\section*{Conventions}

A shell holds $N$ equivalent electrons of orbital angular momentum $l\ge1$. Set $\hbar=1$, use Condon--Shortley phases, and define reduced elements by the Wigner--Eckart theorem in the form
\begin{equation}\label{eq:we}
\langle JM|A^k_q|J'M'\rangle=(-1)^{J-M}\begin{pmatrix}J&k&J'\\-M&q&M'\end{pmatrix}\langle J\|A^k\|J'\rangle .
\end{equation}
The unit tensors $u^k$, $k=0,\dots,2l$, act within the shell and have $\langle l\|u^k\|l\rangle=1$. With electrons labelled by $i$,
\begin{equation}\label{eq:def}
U^k_q=\sum_{i=1}^N u^k_q(i),\qquad L_z=\sqrt{l(l+1)(2l+1)}\;U^1_0 .
\end{equation}
The second relation follows from $\langle J\|\mathbf J\|J\rangle=\sqrt{J(J+1)(2J+1)}$.

Abbreviate, with $q=q_1+q_2$,
\begin{equation}\label{eq:cg}
C_k=(k_1q_1k_2q_2|kq),\qquad \eta_k=(-1)^{k_1+k_2+k},\qquad (k_2q_2k_1q_1|kq)=\eta_kC_k .
\end{equation}
Coupled products are defined by $A^{k_1}_{q_1}B^{k_2}_{q_2}=\sum_kC_k\,(A^{k_1}\times B^{k_2})^k_q$. Racah's formula gives their reduced elements as a sum over intermediate multiplets:
\begin{equation}\label{eq:racah}
\begin{split}
\langle J\|(A^{k_1}\times B^{k_2})^k\|J'\rangle={}&(-1)^{J+J'+k}\sqrt{2k+1}\sum_{J''}\begin{Bmatrix}k_1&k_2&k\\J'&J&J''\end{Bmatrix}\\
&\times\langle J\|A^{k_1}\|J''\rangle\langle J''\|B^{k_2}\|J'\rangle .
\end{split}
\end{equation}
For one electron $J=J'=J''=l$, an integer, so
\begin{equation}\label{eq:one}
(u^{k_1}\times u^{k_2})^k_q=c_k\,u^k_q,\qquad c_k=(-1)^k\sqrt{2k+1}\begin{Bmatrix}k_1&k_2&k\\l&l&l\end{Bmatrix}.
\end{equation}
The coefficient $c_k$ is symmetric in $k_1,k_2$ and vanishes for $k>2l$.

\section*{A wrong attempt}

\textbf{This attempt is wrong.} Its false equalities are marked.

Split the product of two shell operators into same-electron and different-electron terms:
\begin{equation}\label{eq:prod}
U^{k_1}_{q_1}U^{k_2}_{q_2}=\sum_kC_k\left[c_kU^k_q+T^k_q(k_1,k_2)\right],
\end{equation}
where
\begin{equation}\label{eq:T}
T^k_q(k_1,k_2)=\sum_{i\ne j}\left(u^{k_1}(i)\times u^{k_2}(j)\right)^k_q .
\end{equation}
Reversing the factors multiplies $C_k$ by $\eta_k$ and leaves $c_k$ unchanged. Carry the whole bracket over:
\begin{equation}\label{eq:bad}
U^{k_2}_{q_2}U^{k_1}_{q_1}\overset{\text{wrong}}{=}\sum_k\eta_kC_k\left[c_kU^k_q+T^k_q(k_1,k_2)\right].
\end{equation}
Subtract:
\begin{equation}\label{eq:badcomm}
[U^{k_1}_{q_1},U^{k_2}_{q_2}]\overset{\text{wrong}}{=}\sum_k(1-\eta_k)\,C_k\left[c_kU^k_q+T^k_q(k_1,k_2)\right].
\end{equation}
\textbf{Wrong conclusion:} for $N\ge2$ the commutator contains a two-body operator. The $U^k_q$ would then fail to close, and so would those of odd rank; they would generate neither U(7) nor SO(7) in a many-electron $f$ shell.

\section*{The symptom}

For $N=1$ the sum \eqref{eq:T} is empty, so a one-electron check detects nothing. Test instead a relation that holds for every $N$. Between states with $M-M'=q$, the eigenvalues of $L_z$ give
\begin{equation}\label{eq:lz}
\langle LM|[L_z,U^k_q]|L'M'\rangle=q\,\langle LM|U^k_q|L'M'\rangle .
\end{equation}
Spin and other labels of the terms are suppressed.

Evaluate the same element from \eqref{eq:badcomm}, with $k_1=1$, $q_1=0$ and $k_2\ge1$. Of the ranks $k=k_2-1,\,k_2,\,k_2+1$, the middle one has $\eta_k=-1$ and the other two drop out. Thus $k=k_2$, $q=q_2$ and $C_k=-q/\sqrt{k(k+1)}$. By \eqref{eq:prod} the bracket is $(U^1\times U^k)^k_q$, so
\begin{equation}\label{eq:badlz}
[L_z,U^k_q]\overset{\text{wrong}}{=}-\frac{2q}{\sqrt{k(k+1)}}\,(\mathbf L\times U^k)^k_q .
\end{equation}
Since $\mathbf L$ does not connect different terms, \eqref{eq:racah} has the single contribution $J''=L$. The $6j$ symbol with one argument equal to 1 obeys
\begin{equation}
\begin{split}
&\sqrt{L(L+1)(2L+1)}\begin{Bmatrix}1&k&k\\L'&L&L\end{Bmatrix}\\
&\qquad=(-1)^{L+L'+k+1}\,\frac{k(k+1)+L(L+1)-L'(L'+1)}{2\sqrt{k(k+1)(2k+1)}} .
\end{split}
\end{equation}
Hence
\begin{equation}
\langle L\|(\mathbf L\times U^k)^k\|L'\rangle=-\frac{k(k+1)+L(L+1)-L'(L'+1)}{2\sqrt{k(k+1)}}\,\langle L\|U^k\|L'\rangle ,
\end{equation}
and \eqref{eq:badlz} becomes
\begin{equation}\label{eq:symptom}
\langle LM|[L_z,U^k_q]|L'M'\rangle\overset{\text{wrong}}{=}q\,(1+\rho)\,\langle LM|U^k_q|L'M'\rangle ,
\end{equation}
with
\begin{equation}\label{eq:rho}
\rho=\frac{L(L+1)-L'(L'+1)}{k(k+1)} .
\end{equation}
This contradicts \eqref{eq:lz} for every nonzero element with $q\ne0$ and $L\ne L'$. The operator $U^k_q$ changes $M$ by $q$, whereas \eqref{eq:symptom} has it change $M$ by $q(1+\rho)$, an amount that depends on the terms and need not be an integer. The relative error is $\rho$.

\section*{The faulty line}

Equation \eqref{eq:prod} is correct; the fault enters in \eqref{eq:bad}. That line gives $T^k_q$ the symmetry of $c_k$ and so loses the cancellation of the different-electron terms. Operators of different electrons commute. Commute them, use \eqref{eq:cg}, and rename $i\leftrightarrow j$:
\begin{equation}\label{eq:Tsym}
\begin{split}
T^k_q(k_2,k_1)&=\sum_{i\ne j}\sum_{q_1,q_2}(k_2q_2k_1q_1|kq)\,u^{k_1}_{q_1}(j)\,u^{k_2}_{q_2}(i)\\
&=\eta_k\,T^k_q(k_1,k_2).
\end{split}
\end{equation}
The two-body part of the reversed product therefore carries $\eta_k$ twice, once from the Clebsch--Gordan coefficient and once from \eqref{eq:Tsym}. As $\eta_k^2=1$, line \eqref{eq:bad} must read
\begin{equation}\label{eq:good}
U^{k_2}_{q_2}U^{k_1}_{q_1}=\sum_kC_k\left[\eta_kc_kU^k_q+T^k_q(k_1,k_2)\right].
\end{equation}
Its two-body part is that of \eqref{eq:prod}.

For $k_1=k_2$, \eqref{eq:Tsym} makes $T^k_q$ vanish at odd $k$, and these are the ranks that survive in \eqref{eq:badcomm}. The wrong formula thus passes every equal-rank check, including $[L_x,L_y]=\mathrm iL_z$. Exposing it takes unequal ranks and at least two electrons.

\section*{The mended derivation}

\subsection*{The commutator}

For a one-electron operator $a$ write $\Gamma(a)=\sum_ia(i)$. Since $[a(i),b(j)]=0$ for $i\ne j$,
\begin{equation}\label{eq:hom}
[\Gamma(a),\Gamma(b)]=\sum_i[a(i),b(i)]=\Gamma([a,b]).
\end{equation}
The commutator of one-body operators is a one-body operator. Inserting \eqref{eq:one}, or subtracting \eqref{eq:good} from \eqref{eq:prod}, gives
\begin{equation}\label{eq:result}
\begin{split}
[U^{k_1}_{q_1},U^{k_2}_{q_2}]=\sum_k&(-1)^k\left[1-(-1)^{k_1+k_2+k}\right]\sqrt{2k+1}\\
&\times\begin{Bmatrix}k_1&k_2&k\\l&l&l\end{Bmatrix}(k_1q_1k_2q_2|kq)\,U^k_q .
\end{split}
\end{equation}
This holds within one shell of integer $l$, in the normalisation stated under \eqref{eq:we}, for every $N$. By \eqref{eq:hom} each configuration $l^N$ carries a representation of the one-electron algebra, so it suffices to identify that algebra. Its order is its number of independent generators.

\subsection*{U($2l+1$) and SO($2l+1$)}

The symmetry and orthogonality of the $3j$ symbols give
\begin{equation}\label{eq:orth}
(u^k_q)^\dagger=(-1)^qu^k_{-q},\qquad \operatorname{tr}\left[(u^k_q)^\dagger u^{k'}_{q'}\right]=\frac{\delta_{kk'}\delta_{qq'}}{2k+1}.
\end{equation}
The $\sum_{k=0}^{2l}(2k+1)=(2l+1)^2$ matrices $u^k_q$ are therefore a basis for all matrices on the orbital space. Their anti-Hermitian combinations form the Lie algebra of U($2l+1$). The scalar $u^0_0$ is a multiple of the identity, so the tensors with $k\ge1$ are traceless.

If $k_1$ and $k_2$ are odd, the factor $1-\eta_k$ in \eqref{eq:result} vanishes for even $k$. The odd ranks close, and their number is
\begin{equation}
\sum_{k=1,3,\dots,2l-1}(2k+1)=l(2l+1).
\end{equation}
To identify the group, introduce the bilinear form $g_{mm'}=(-1)^{l-m}\delta_{m,-m'}$, which is unitary and symmetric. Exchanging the outer columns of the $3j$ symbol in \eqref{eq:we} gives
\begin{equation}\label{eq:form}
(u^k_q)^{\mathsf T}g=(-1)^k\,g\,u^k_q .
\end{equation}
Thus the odd ranks span the solutions of $X^{\mathsf T}g+gX=0$. Their anti-Hermitian combinations preserve a nondegenerate symmetric form and generate SO($2l+1$).

\subsection*{U($4l+2$) and Sp($4l+2$)}

Let $t^\kappa$, $\kappa=0,1$, be spin tensors with $\langle\tfrac12\|t^\kappa\|\tfrac12\rangle=1$. Define
\begin{equation}
w^{\kappa k}_{\pi q}=t^\kappa_\pi u^k_q,\qquad W^{\kappa k}_{\pi q}=\Gamma(w^{\kappa k}_{\pi q}).
\end{equation}
The $w^{\kappa k}_{\pi q}$ are $4(2l+1)^2=(4l+2)^2$ orthogonal matrices on the spin-orbital space, so they span the algebra of U($4l+2$). For spin $\tfrac12$ the phase in \eqref{eq:racah} has an extra minus sign:
\begin{equation}
(t^{\kappa_1}\times t^{\kappa_2})^\kappa_\pi=d_\kappa t^\kappa_\pi,\qquad d_\kappa=(-1)^{\kappa+1}\sqrt{2\kappa+1}\begin{Bmatrix}\kappa_1&\kappa_2&\kappa\\\tfrac12&\tfrac12&\tfrac12\end{Bmatrix}.
\end{equation}
Multiply the spin and orbital products, subtract the reversed order and apply \eqref{eq:hom}. With $\pi=\pi_1+\pi_2$,
\begin{equation}\label{eq:W}
\begin{split}
[W^{\kappa_1k_1}_{\pi_1q_1},W^{\kappa_2k_2}_{\pi_2q_2}]=\sum_{\kappa,k}&\left[1-(-1)^{\kappa_1+k_1+\kappa_2+k_2+\kappa+k}\right]\\
&\times d_\kappa c_k\,(\kappa_1\pi_1\kappa_2\pi_2|\kappa\pi)\,C_k\,W^{\kappa k}_{\pi q}.
\end{split}
\end{equation}
If $\kappa_1+k_1$ and $\kappa_2+k_2$ are odd, every surviving term has $\kappa+k$ odd. This set closes. It consists of $\kappa=0$ with odd $k$ and $\kappa=1$ with even $k$, and its order is
\begin{equation}
l(2l+1)+3(l+1)(2l+1)=(2l+1)(4l+3).
\end{equation}
The spin form $g_s$, built like $g$ with $\tfrac12$ in place of $l$, is antisymmetric, and $t^\kappa$ obeys \eqref{eq:form} with $g_s$ and $\kappa$. Hence $G=g_s\otimes g$ satisfies
\begin{equation}
G^{\mathsf T}=-G,\qquad (w^{\kappa k}_{\pi q})^{\mathsf T}G=(-1)^{\kappa+k}\,G\,w^{\kappa k}_{\pi q}.
\end{equation}
The tensors with $\kappa+k$ odd span the solutions of $X^{\mathsf T}G+GX=0$. Their anti-Hermitian combinations preserve a nondegenerate antisymmetric form and generate the compact group Sp($4l+2$).

\section*{Size of the error in the $f$ shell of Gd}

Model the shell by $l=3$ with an assumed occupation $N=7$, and use $LS$-coupled states. The numbers below belong to this model. The orders are $49$ for U(7), $21$ for SO(7), $196$ for U(14) and $105$ for Sp(14).

\subsection*{States}

Let $|\Omega\rangle$ be the determinant with all seven spin-up orbitals filled, the $M_S=\tfrac72$ state of ${}^8S$. An orbital operator $a$ gives $\Gamma(a)|\Omega\rangle=(\operatorname{tr}a)|\Omega\rangle$, so each $U^k_q$ with $k\ge1$ annihilates it. For $k_1,k_2\ge1$ both sides of \eqref{eq:badcomm} then annihilate $|\Omega\rangle$, and the error does not show on this state.

Flip one spin. For an orbital matrix $A$ and the spin-lowering operator $s_-$, put $|A\rangle=\Gamma(s_-A)|\Omega\rangle$. The entries of $A$ are the amplitudes of the orthonormal determinants with $M_S=\tfrac52$. This fact and \eqref{eq:hom} give, for $k\ge1$,
\begin{equation}\label{eq:states}
\langle A|B\rangle=\operatorname{tr}(A^\dagger B),\qquad U^k_q|A\rangle=\big|[u^k_q,A]\big\rangle,\qquad S_+|A\rangle=(\operatorname{tr}A)|\Omega\rangle .
\end{equation}
Traceless matrices therefore give the states with $S=\tfrac52$. The normalised sextet states, with phases fixed by this definition, are
\begin{equation}\label{eq:sextet}
|{}^6L,M\rangle=\sqrt{2L+1}\;|u^L_M\rangle,\qquad L=1,\dots,6 .
\end{equation}
These are the terms ${}^6P$, ${}^6D$, ${}^6F$, ${}^6G$, ${}^6H$ and ${}^6I$.

\subsection*{SO(7)}

Equations \eqref{eq:result}, \eqref{eq:orth} and \eqref{eq:states} give
\begin{equation}\label{eq:elem}
\begin{split}
\langle{}^6L,M|U^k_q|{}^6L',M'\rangle={}&(-1)^L\left[1-(-1)^{k+L'+L}\right]\sqrt{2L'+1}\\
&\times\begin{Bmatrix}k&L'&L\\3&3&3\end{Bmatrix}(kqL'M'|LM).
\end{split}
\end{equation}
Both $L_z$ and $U^3_1$ belong to the SO(7) algebra. The table lists $\langle{}^6L,1|[L_z,U^3_1]|{}^6L',0\rangle$, from \eqref{eq:lz} and from the wrong \eqref{eq:symptom}.

\begin{center}
\begin{tabular}{ccrrr}
\hline
initial term & final term & correct & wrong & relative error $\rho$\\
\hline
${}^6P$ & ${}^6F$ & $-0.071$ & $-0.131$ & $0.833$\\
${}^6F$ & ${}^6P$ & $-0.175$ & $-0.029$ & $-0.833$\\
${}^6F$ & ${}^6H$ & $-0.130$ & $-0.326$ & $1.500$\\
${}^6H$ & ${}^6F$ & $-0.206$ & $0.103$ & $-1.500$\\
${}^6D$ & ${}^6G$ & $-0.116$ & $-0.250$ & $1.167$\\
${}^6G$ & ${}^6I$ & $-0.107$ & $-0.304$ & $1.833$\\
\hline
\end{tabular}
\end{center}

In the last four rows the spurious term exceeds the correct element in magnitude. For ${}^6H\to{}^6F$ it reverses the sign.

The difference $L(L+1)-L'(L'+1)$ fixes the ratio $1+\rho$ of the wrong element to the correct one, plotted here for the ranks $k=3$ and $k=5$ at any $q\ne0$, with the rows of the table as points on the $k=3$ line. Both lines meet the correct ratio 1 only at $L=L'$, and the higher rank departs from it more slowly. The ratio turns negative once the difference falls below $-k(k+1)$, as it does for the leftmost point, ${}^6H\to{}^6F$.

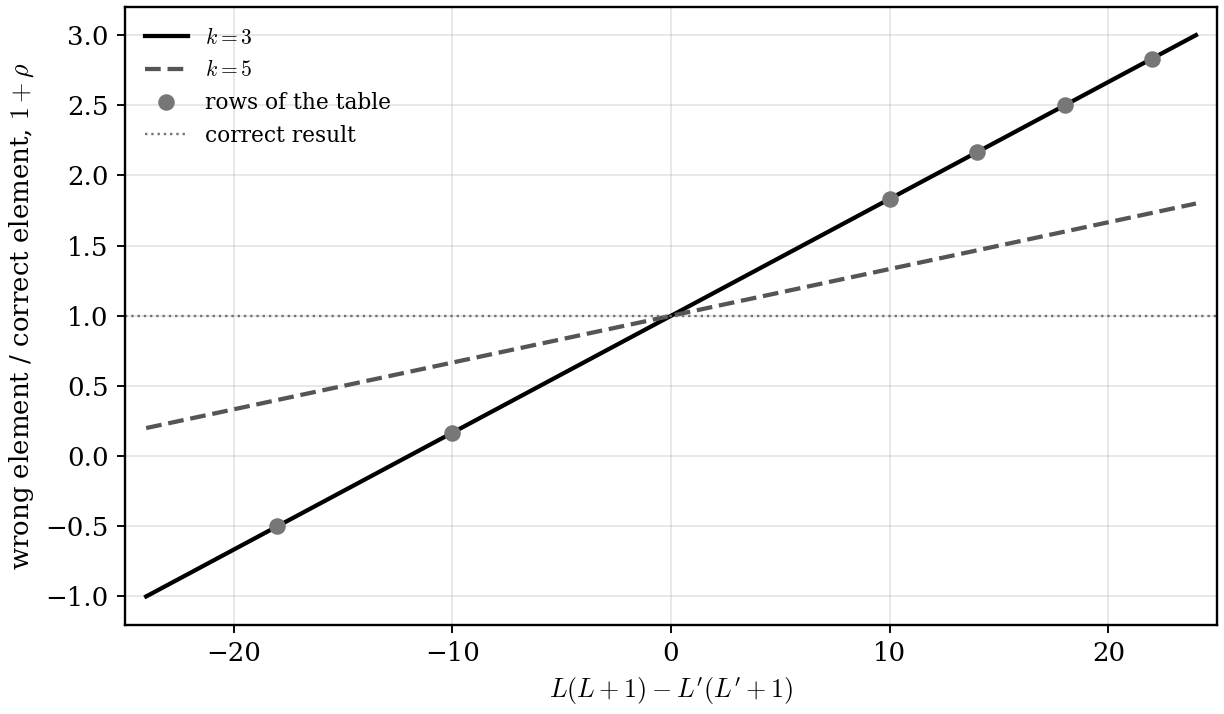

For an overall measure, fix $q\ne0$ and divide the sum of squared errors over all sextet states by the sum of squared correct elements. Summing the square of \eqref{eq:elem} over $M$ and $M'$ gives weights proportional to $p_{LL'}$:
\begin{equation}
\begin{split}
\epsilon_k^2&=\frac{\sum_{L,L'}p_{LL'}\,\rho^2}{\sum_{L,L'}p_{LL'}},\\
p_{LL'}&=(2L+1)(2L'+1)\left[1-(-1)^{k+L'+L}\right]^2\begin{Bmatrix}k&L'&L\\3&3&3\end{Bmatrix}^2 .
\end{split}
\end{equation}
The root-mean-square relative errors are $\epsilon_3=1.15$ and $\epsilon_5=0.730$.

\subsection*{Sp(14)}

The spin factor takes no part in the orbital coupling. Repeating the wrong attempt for $[L_z,W^{\kappa k}_{\pi q}]$ therefore gives \eqref{eq:symptom} with $W^{\kappa k}_{\pi q}$ in place of $U^k_q$ and the same $\rho$. Since $t^1_{-1}=s_-/\sqrt3$, \eqref{eq:sextet} gives
\begin{equation}
W^{1k}_{-1,q}|\Omega\rangle=\frac{|{}^6L,q\rangle}{\sqrt{3(2k+1)}},\qquad L=k\ge1 .
\end{equation}
The Sp(14) generators with $k=2,4,6$ thus connect ${}^8S$ to ${}^6D$, ${}^6G$ and ${}^6I$. Here $L'=0$ and $L=k$, so $\rho=1$. For example,
\begin{equation}
\langle{}^6D,1|[L_z,W^{12}_{-1,1}]|\Omega\rangle=0.258,\qquad\text{wrong value: }0.516.
\end{equation}
In the reverse direction $L=0$ and $L'=k$, so $\rho=-1$. For $q\ne0$ the uncancelled two-body term doubles each of these commutator elements leading out of ${}^8S$ and turns each one leading back into zero.